# Strain resolution of a piezoresistor with Johnson and Hooge noise

A piezoresistor turns a strain into a change of resistance, and a dc bias turns that change into an electrical signal. Two fluctuations of the resistor compete with the signal: a thermal electromotive force (Johnson noise) and a fluctuation of the resistance with a $1/f$ spectrum (Hooge noise). This page derives the rms strain at which signal and noise are equal in a given frequency band, works out how it depends on bias and geometry, and evaluates it for a model germanium nanowire.

## Conventions

The strain $\varepsilon$ is the relative elongation along the current, positive in tension. Frequencies $f$ are ordinary frequencies in hertz. The measurement band runs from $f_1>0$ to $f_2>f_1$ and has the width $\Delta f=f_2-f_1$. Boltzmann's constant is $k_B$, Planck's constant is $h$, and the elementary charge is $q$.

All spectral densities are **one-sided**. For a stationary random quantity $y(t)$ of zero mean, with autocorrelation $K_y(\tau)=\langle y(t)\,y(t+\tau)\rangle$, the Wiener–Khinchin theorem then reads

$$
S_y(f)=4\int_0^\infty K_y(\tau)\cos(2\pi f\tau)\,d\tau,
\qquad
\langle y^2\rangle=\int_0^\infty S_y(f)\,df .
\tag{1}
$$

A linear, time-invariant filter with transfer function $W(f)$ multiplies the density by $|W(f)|^2$. In particular, multiplying $y$ by a constant $b$ multiplies its density by $b^2$.

## Premises

**Premise 1: the resistor.** It is a uniform bar of length $L$ and cross-section $A$, with one kind of carrier of charge $\pm q$, density $n$ and mobility $\mu$. It obeys Ohm's law and has no reactance. Its contacts add neither resistance nor noise. The number of carriers and the mean unstrained resistance are

$$
N_c=nAL,
\qquad
R_0=\frac{L}{qn\mu A}=\frac{L^2}{q\mu N_c}.
\tag{2}
$$

**Premise 2: the strain response.** The strain is uniform along the bar, and the resistance follows it without delay:

$$
R(t)=R_0\,[\,1+G\,\varepsilon(t)+\delta(t)\,].
\tag{3}
$$

The gauge factor $G$ is the relative change of the whole resistance per unit strain, so it contains both the change of resistivity and the change of shape. It is nonzero and may have either sign. The term $\delta(t)$ is the spontaneous relative fluctuation of the resistance.

**Premise 3: thermal noise.** The bar has a uniform temperature $T$. In series with it acts a random electromotive force (emf) $e(t)$. We treat the emf classically, which requires $hf_2\ll k_BT$, and take its spectrum to be white. Its density does not depend on the attached circuit and keeps its equilibrium value when the bias is applied.

**Premise 4: Hooge noise.** Within the band, the resistance fluctuation has the density given by Hooge's relation,

$$
S_\delta(f)=\frac{\alpha_H}{N_c\,f}.
\tag{4}
$$

The dimensionless Hooge parameter $\alpha_H$ is a constant of the model, independent of frequency, bias and strain.

**Premise 5: independence.** The processes $e(t)$ and $\delta(t)$ are stationary, have zero mean, and are statistically independent of each other and of the strain.

**Premise 6: small perturbations.** The quantities $G\varepsilon$ and $\delta$ are small compared with 1, and $e$ is small compared with the dc voltage across the bar. We work to first order in all three.

**Premise 7: bias and readout.** A constant source voltage $U$ drives the bar through a series resistance $R_s$. The source, the series resistance and the meter are noiseless, and the meter does not load the circuit. The reading passes through an ideal band-pass filter, with $W=1$ between $f_1$ and $f_2$ and $W=0$ elsewhere.

**Premise 8: the criterion.** The strain to be measured has all its frequency components inside the band. The resolution $\varepsilon_{\min}$ is the rms strain for which the rms signal equals the rms noise behind the filter.

## Derivation

### Step 1. Linearise the circuit

Let $I$ be the current through the bar and $V$ the voltage across its terminals. Ohm's law with the series emf, and Kirchhoff's voltage law for the loop, give

$$
V=RI+e,\qquad U=R_sI+V .
$$

Inserting the first equation into the second gives the current, and from it the voltage:

$$
I=\frac{U-e}{R_s+R},
\qquad
V=\frac{RU+R_s\,e}{R_s+R}.
\tag{5}
$$

Without strain and noise, $R=R_0$ and $e=0$. This defines the operating point and the dc power dissipated **in the bar**:

$$
I_0=\frac{U}{R_s+R_0},
\qquad
V_0=I_0R_0,
\qquad
P=I_0V_0=\frac{V_0^2}{R_0}.
\tag{6}
$$

Now write $R=R_0(1+x)$ with $x=G\varepsilon+\delta$. At $x=0$ and $e=0$ the derivatives of the voltage in Eq. (5) are

$$
\frac{\partial V}{\partial x}=\frac{R_0R_sU}{(R_s+R_0)^2}=\lambda V_0,
\qquad
\frac{\partial V}{\partial e}=\lambda,
\qquad
\lambda\equiv\frac{R_s}{R_s+R_0}.
$$

By Premise 6 the deviation $v=V-V_0$ is the sum of the two first-order terms:

$$
v=\lambda\,[\,V_0\,(G\varepsilon+\delta)+e\,].
\tag{7}
$$

Because $U$ is constant, the deviation of the current is $i=-v/R_s$, that is,

$$
i=-\frac{V_0\,(G\varepsilon+\delta)+e}{R_s+R_0}.
\tag{8}
$$

Current bias is the limit $R_s\to\infty$ at fixed $I_0$. There $\lambda\to1$ and we read the voltage. Voltage bias is the limit $R_s\to0$, in which we read the current.

### Step 2. Refer the reading to strain

Calibrating the gauge means dividing the reading by its response to unit strain. For the voltage this response is $\lambda GV_0$, and for the current it is $-GV_0/(R_s+R_0)$. Equations (7) and (8) contain the same bracket, so both lead to the same indicated strain:

$$
\hat\varepsilon=\varepsilon+\eta,
\qquad
\eta=\frac{\delta}{G}+\frac{e}{G\,V_0}.
\tag{9}
$$

The error $\eta$ is the noise expressed as a strain. The series resistance has dropped out, because the circuit scales the signal and both noises by the same factor.

The two parts of $\eta$ depend differently on the bias. The fluctuation $\delta$ enters Eq. (3) in the same way as $G\varepsilon$, so the bias amplifies both equally and cancels from their ratio. The emf does not grow with the bias, so its share of the error falls as $1/|V_0|$.

### Step 3. Find the density of the thermal emf

By Premise 3 the emf has a constant density $S_e$ that is the same in any circuit. We may therefore determine it in a circuit of our choice. Remove the source, connect a capacitor $C$ across the unstrained bar, and let the two come to equilibrium at temperature $T$. The capacitor voltage $V_C$ obeys

$$
R_0C\,\frac{dV_C}{dt}+V_C=e(t).
$$

This is a linear filter with $|W(f)|^2=1/[1+(2\pi fR_0C)^2]$. With Eq. (1) and the substitution $u=2\pi fR_0C$, the variance of the capacitor voltage is

$$
\langle V_C^2\rangle
=\int_0^\infty\frac{S_e\,df}{1+(2\pi fR_0C)^2}
=\frac{S_e}{2\pi R_0C}\int_0^\infty\frac{du}{1+u^2}
=\frac{S_e}{4R_0C},
$$

since the last integral equals $\pi/2$.

The energy of the capacitor, $\tfrac12CV_C^2$, is quadratic in $V_C$. In classical equilibrium the equipartition theorem assigns it the mean value $\tfrac12k_BT$, so $\langle V_C^2\rangle=k_BT/C$. Equating the two expressions for the variance removes $C$ and leaves the Johnson–Nyquist formula:

$$
S_e=4k_BT\,R_0 .
\tag{10}
$$

By Premise 3 this density also holds in the biased bar.

### Step 4. Check that Hooge's relation applies to the bar as a whole

Equation (4) contains the total carrier number, so we check that it gives the same answer when the bar is regarded as an assembly of parts. Divide the bar into $m$ equal segments in series, each with $N_c/m$ carriers and a relative fluctuation $\delta_j$, and take these fluctuations to be mutually uncorrelated. The resistances add, so the relative fluctuation of the whole bar is the average

$$
\delta=\frac1m\sum_{j=1}^m\delta_j .
$$

Applied to one segment, Eq. (4) gives the density $m\alpha_H/(N_cf)$. The autocorrelation of the sum has no cross terms, so the $m$ densities add, and the prefactor $1/m$ enters squared:

$$
S_\delta=\frac{1}{m^2}\cdot m\cdot\frac{m\,\alpha_H}{N_cf}=\frac{\alpha_H}{N_cf}.
$$

For $m$ equal strands in parallel the conductances add. To first order the conductance of strand $j$ changes by the fraction $-\delta_j$, so $\delta$ is again the average of the $\delta_j$, and the same result follows. The factor $1/N_c$ thus expresses the averaging of uncorrelated fluctuations, and the same $\alpha_H$ describes the bar and its parts.

### Step 5. Add the two noises

The autocorrelation of the error in Eq. (9) is

$$
K_\eta(\tau)=\frac{K_\delta(\tau)}{G^2}+\frac{K_e(\tau)}{G^2V_0^2}
+\frac{\langle\delta(t)\,e(t+\tau)\rangle+\langle e(t)\,\delta(t+\tau)\rangle}{G^2V_0}.
$$

By Premise 5 each mixed average factorises into a product of two means, and these are zero. The transform in Eq. (1) is linear, so the densities add in the same way as the remaining autocorrelations. With Eqs. (4) and (10),

$$
S_\eta(f)=\frac{1}{G^2}\left[\frac{\alpha_H}{N_cf}+\frac{4k_BT\,R_0}{V_0^2}\right].
$$

The resistance and the voltage appear in the combination $R_0/V_0^2$, which by Eq. (6) is $1/P$. Therefore

$$
S_\eta(f)=\frac{1}{G^2}\left[\frac{\alpha_H}{N_cf}+\frac{4k_BT}{P}\right].
\tag{11}
$$

### Step 6. Integrate over the band

The filter of Premise 7 keeps the density between $f_1$ and $f_2$ and removes the rest. The variance of the filtered error $\eta_B$ is

$$
\langle\eta_B^2\rangle=\int_{f_1}^{f_2}S_\eta\,df
=\frac{1}{G^2}\left[\frac{\alpha_H}{N_c}\int_{f_1}^{f_2}\frac{df}{f}+\frac{4k_BT}{P}\int_{f_1}^{f_2}df\right]
=\frac{X_H+X_J}{G^2},
$$

where the Hooge term and the Johnson term are

$$
X_H=\frac{\alpha_H}{N_c}\ln\frac{f_2}{f_1},
\qquad
X_J=\frac{4k_BT\,(f_2-f_1)}{P}.
\tag{12}
$$

Both are dimensionless, since $k_BT\,\Delta f$ is a power.

### Step 7. Apply the criterion

By Premise 8 the strain passes the filter unchanged, so the rms signal in the indicated strain is the rms strain itself. Setting it equal to $\langle\eta_B^2\rangle^{1/2}$ gives the result:

$$
\boxed{\;
\varepsilon_{\min}=\frac{1}{|G|}\sqrt{\frac{\alpha_H}{N_c}\ln\frac{f_2}{f_1}+\frac{4k_BT\,(f_2-f_1)}{P}}
\;}
\tag{13}
$$

Equation (13) holds under Premises 1 to 8. The absolute value arises from $\sqrt{G^2}$, so gauges with opposite signs of $G$ and otherwise equal parameters have the same resolution. A sinusoidal strain has a mean square equal to half its squared amplitude, so its amplitude at the threshold is $\sqrt2\,\varepsilon_{\min}$.

## Consequences

### The resistance drops out at fixed power

At given $G$, $\alpha_H$, $N_c$, $T$, $P$ and band, Eq. (13) is independent of $R_0$. At fixed power the dc voltage is $V_0=\sqrt{PR_0}$ in magnitude. The signal voltage and the Hooge noise voltage are proportional to $V_0$, and hence to $\sqrt{R_0}$. By Eq. (10) the Johnson noise voltage is proportional to $\sqrt{R_0}$ as well, so the ratios among the three do not change.

As an example, replace $L$ by $sL$ and $A$ by $A/s$ in the same material. By Eq. (2) the carrier number stays the same and the resistance is multiplied by $s^2$. Multiplying the voltage by $s$ restores the power, and with it the resolution.

The independence requires that the power be the quantity held fixed. At fixed voltage, $X_J=4k_BT\,\Delta f\,R_0/V_0^2$ rises with the resistance. At fixed current, $X_J=4k_BT\,\Delta f/(I_0^2R_0)$ falls with it.

### Hooge noise sets a floor

The Hooge term does not contain $P$. As the power grows at fixed $T$, the resolution therefore decreases towards a floor $\varepsilon_H$. The two terms are equal at a crossover power $P_\times$. From Eq. (12),

$$
\varepsilon_H=\frac{\sqrt{X_H}}{|G|},
\qquad
P_\times=\frac{4k_BT\,N_c\,\Delta f}{\alpha_H\ln(f_2/f_1)},
\qquad
\varepsilon_{\min}=\varepsilon_H\sqrt{1+\frac{P_\times}{P}}.
\tag{14}
$$

For $P\ll P_\times$ the resolution scales as $P^{-1/2}$. At $P=P_\times$ it is $\sqrt2\,\varepsilon_H$, so any further increase of power gains less than a factor $\sqrt2$. Solving Eq. (14) for the power that reaches a target resolution $\varepsilon_t$ gives

$$
P_t=\frac{P_\times}{(\varepsilon_t/\varepsilon_H)^2-1}.
\tag{15}
$$

This is positive and finite for $\varepsilon_t>\varepsilon_H$. A target at or below the floor cannot be reached at any finite power.

### The band decides which noise dominates

The two terms of the density in Eq. (11) are equal at the corner frequency $f_c$. Dividing the two terms of Eq. (12) expresses their ratio through it:

$$
f_c=\frac{\alpha_HP}{4k_BT\,N_c},
\qquad
\frac{X_H}{X_J}=\frac{P}{P_\times}=\frac{f_c}{f_L},
\qquad
f_L\equiv\frac{f_2-f_1}{\ln(f_2/f_1)}.
\tag{16}
$$

Hooge noise supplies the larger part of the variance when the corner lies above $f_L$, the logarithmic mean of the band edges. Every decade of frequency adds the same amount to $X_H$, whereas every hertz adds the same amount to $X_J$. Moving a band of fixed width to higher frequencies lowers $f_2/f_1$, so it reduces $X_H$ and leaves $X_J$ unchanged.

### At fixed field the carrier number sets the scale

With the electric field $E=V_0/L$, Eqs. (2) and (6) give $P=q\mu E^2N_c$. Both terms under the root of Eq. (13) then carry the factor $1/N_c$:

$$
\varepsilon_{\min}=\frac{1}{|G|\sqrt{N_c}}\sqrt{\alpha_H\ln\frac{f_2}{f_1}+\frac{4k_BT\,\Delta f}{q\mu E^2}}.
\tag{17}
$$

At fixed field, temperature, band and material parameters, the resolution is inversely proportional to the square root of the volume $AL$.

## The effect of self-heating

Premise 3 assigns one temperature to a bar that dissipates power. To find what the heating changes, we replace that uniform temperature by a steady profile. Let both ends be held at $T$, let no heat leave through the sides, and let the thermal conductivity $\kappa$ be constant. Heat is generated uniformly at the rate $P/L$ per unit length. We keep $R_0$, $G$, $\alpha_H$ and $N_c$ at their values for the temperature $T$.

By Fourier's law and energy conservation, the temperature rise $\theta(z)$ at the position $z$ along the bar obeys

$$
\kappa A\,\frac{d^2\theta}{dz^2}=-\frac{P}{L},
\qquad
\theta(0)=\theta(L)=0 .
$$

Integrating twice gives a parabola. Its maximum lies at $z=L/2$, and its mean over the length is two thirds of the maximum:

$$
\theta(z)=\frac{P\,z\,(L-z)}{2\kappa AL},
\qquad
\theta_{\max}=\frac{PL}{8\kappa A},
\qquad
\bar\theta=\frac{PL}{12\kappa A}.
\tag{18}
$$

Let each slice, of resistance $R_0\,dz/L$, produce an independent emf according to Eq. (10) at its local temperature. The densities of the slices add:

$$
S_e=\frac{4k_BR_0}{L}\int_0^L[\,T+\theta(z)\,]\,dz=4k_B\,(T+\bar\theta)\,R_0 .
$$

The Johnson term is thus multiplied by $1+\bar\theta/T$, and the Hooge term is unchanged. The resolution $\varepsilon_{\min}'$ of the heated bar satisfies

$$
\frac{\varepsilon_{\min}'}{\varepsilon_{\min}}
=\sqrt{1+\frac{X_J}{X_H+X_J}\,\frac{\bar\theta}{T}}
\;<\;1+\frac{\bar\theta}{2T}.
\tag{19}
$$

The inequality follows from $X_J/(X_H+X_J)<1$ and from $\sqrt{1+y}\le1+y/2$ for $y\ge0$.

## Numerical illustration: a germanium nanowire gauge

Take a suspended cylindrical germanium wire of diameter 100 nm and length 2000 nm, with its ends at 300 K. It is biased by a constant current, dissipates 100 nW, and is read out between 10 Hz and 10000 Hz.

The four electrical parameters below are assumed, so the results describe this model wire.

| Assumed parameter | Value |
|---|---|
| Hole density $n$ | 10¹⁸ cm⁻³ |
| Mobility $\mu$ | 200 cm²/(V s) |
| Gauge factor $G$ | 50 |
| Hooge parameter $\alpha_H$ | 10⁻⁵ |

For the thermal conductivity we use the compiled value for bulk germanium, 58 W/(m K) (Ioffe Institute, temperature not stated), and assume that it applies to the wire.

**Operating point.** By Eq. (2) the wire holds 1.57 × 10⁴ carriers and has a resistance of 79.5 kΩ. By Eq. (6) the chosen power requires a current of 1120 nA and a voltage of 89.1 mV. The ratio $hf_2/(k_BT)$ is 1.6 × 10⁻⁹, which meets the classical condition of Premise 3.

**Resolution.** Equation (12) gives a Hooge term $X_H$ of 4.40 × 10⁻⁹ and a Johnson term $X_J$ of 1.66 × 10⁻⁹. By Eq. (13) the wire resolves an rms strain of

**$\varepsilon_{\min}$ = 1.56 × 10⁻⁶.**

This strain is an rms elongation of 3.11 pm. It changes the resistance by the rms fraction 7.78 × 10⁻⁵, which is small compared with 1, as Premise 6 requires. The signal voltage at this threshold, equal to the noise voltage in the band, is 6.94 × 10⁻⁶ V.

**Dominant noise.** The corner frequency of Eq. (16) is 3840 Hz and lies above the logarithmic mean of the band edges, 1450 Hz. Hooge noise therefore dominates, with 73 percent of the variance. By Eq. (14) the crossover power is 37.6 nW and the floor is 1.33 × 10⁻⁶. By Eq. (15) a target resolution of 2 × 10⁻⁶ needs 29.5 nW.

**Heating.** By Eq. (18) the centre of the wire is 0.0549 K warmer than its ends, and the mean rise is 0.0366 K. By Eq. (19) this raises $\varepsilon_{\min}$ by the fraction 1.7 × 10⁻⁵, below the bound $\bar\theta/(2T)$ of 6.1 × 10⁻⁵.

**Dependence on power.** Equations (13), (14) and (18) give the following values for the same wire and band.

| $P$ (nW) | $\varepsilon_{\min}$ | $\varepsilon_{\min}/\varepsilon_H$ | $\theta_{\max}$ (K) |
|---|---|---|---|
| 1 | 8.24 × 10⁻⁶ | 6.22 | 5.49 × 10⁻⁴ |
| 10 | 2.89 × 10⁻⁶ | 2.18 | 0.00549 |
| 100 | 1.56 × 10⁻⁶ | 1.17 | 0.0549 |
| 1000 | 1.35 × 10⁻⁶ | 1.02 | 0.549 |

Raising the power tenfold from 100 nW lowers the resolvable strain by 13 percent and multiplies the temperature rise by ten.

The plot below shows $\varepsilon_{\min}$ from Eq. (13) against the power for the same wire, at 300 K and in the band from 10 Hz to 10000 Hz. At low power it follows the Johnson limit $\sqrt{X_J}/|G|$, which falls as $P^{-1/2}$, and at high power it levels off at the Hooge floor $\varepsilon_H$ of 1.33 × 10⁻⁶. The two limits cross at the power $P_\times$ of 37.6 nW, where the resolvable strain is $\sqrt2\,\varepsilon_H$.

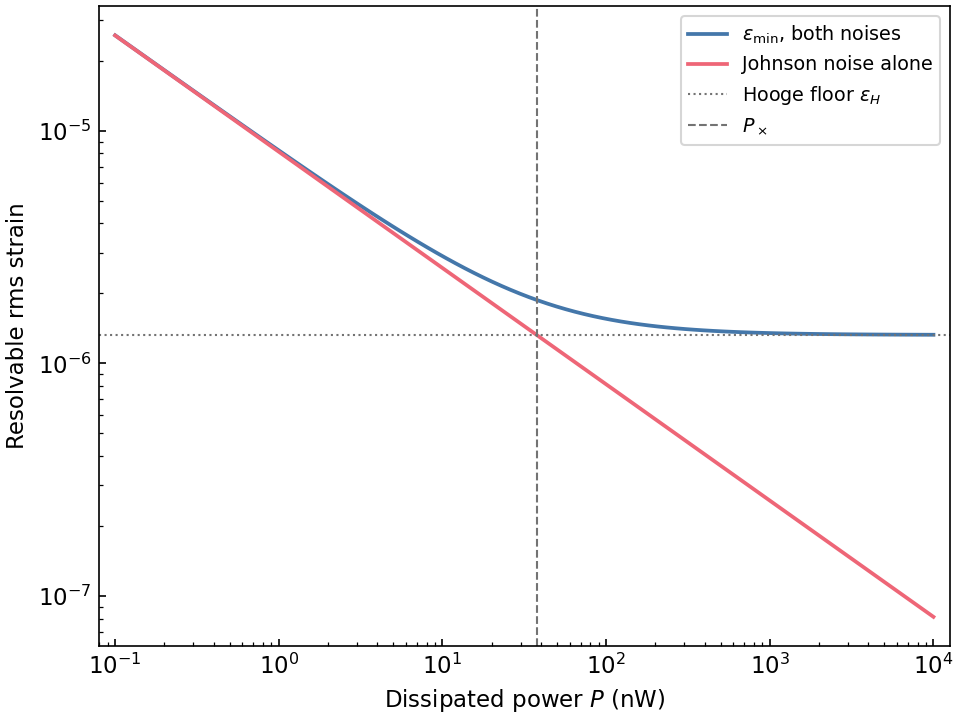

**Dependence on shape.** A wire of twice the length and half the cross-section has four times the resistance, 318 kΩ. At the same power it carries 178 mV and has the same resolution, 1.56 × 10⁻⁶. A wire of the original length and twice the diameter, operated at the original voltage, has four times the carrier number and four times the power. By Eq. (18) its temperature rise is unchanged, and by Eq. (17) its resolvable strain is halved, to 7.78 × 10⁻⁷.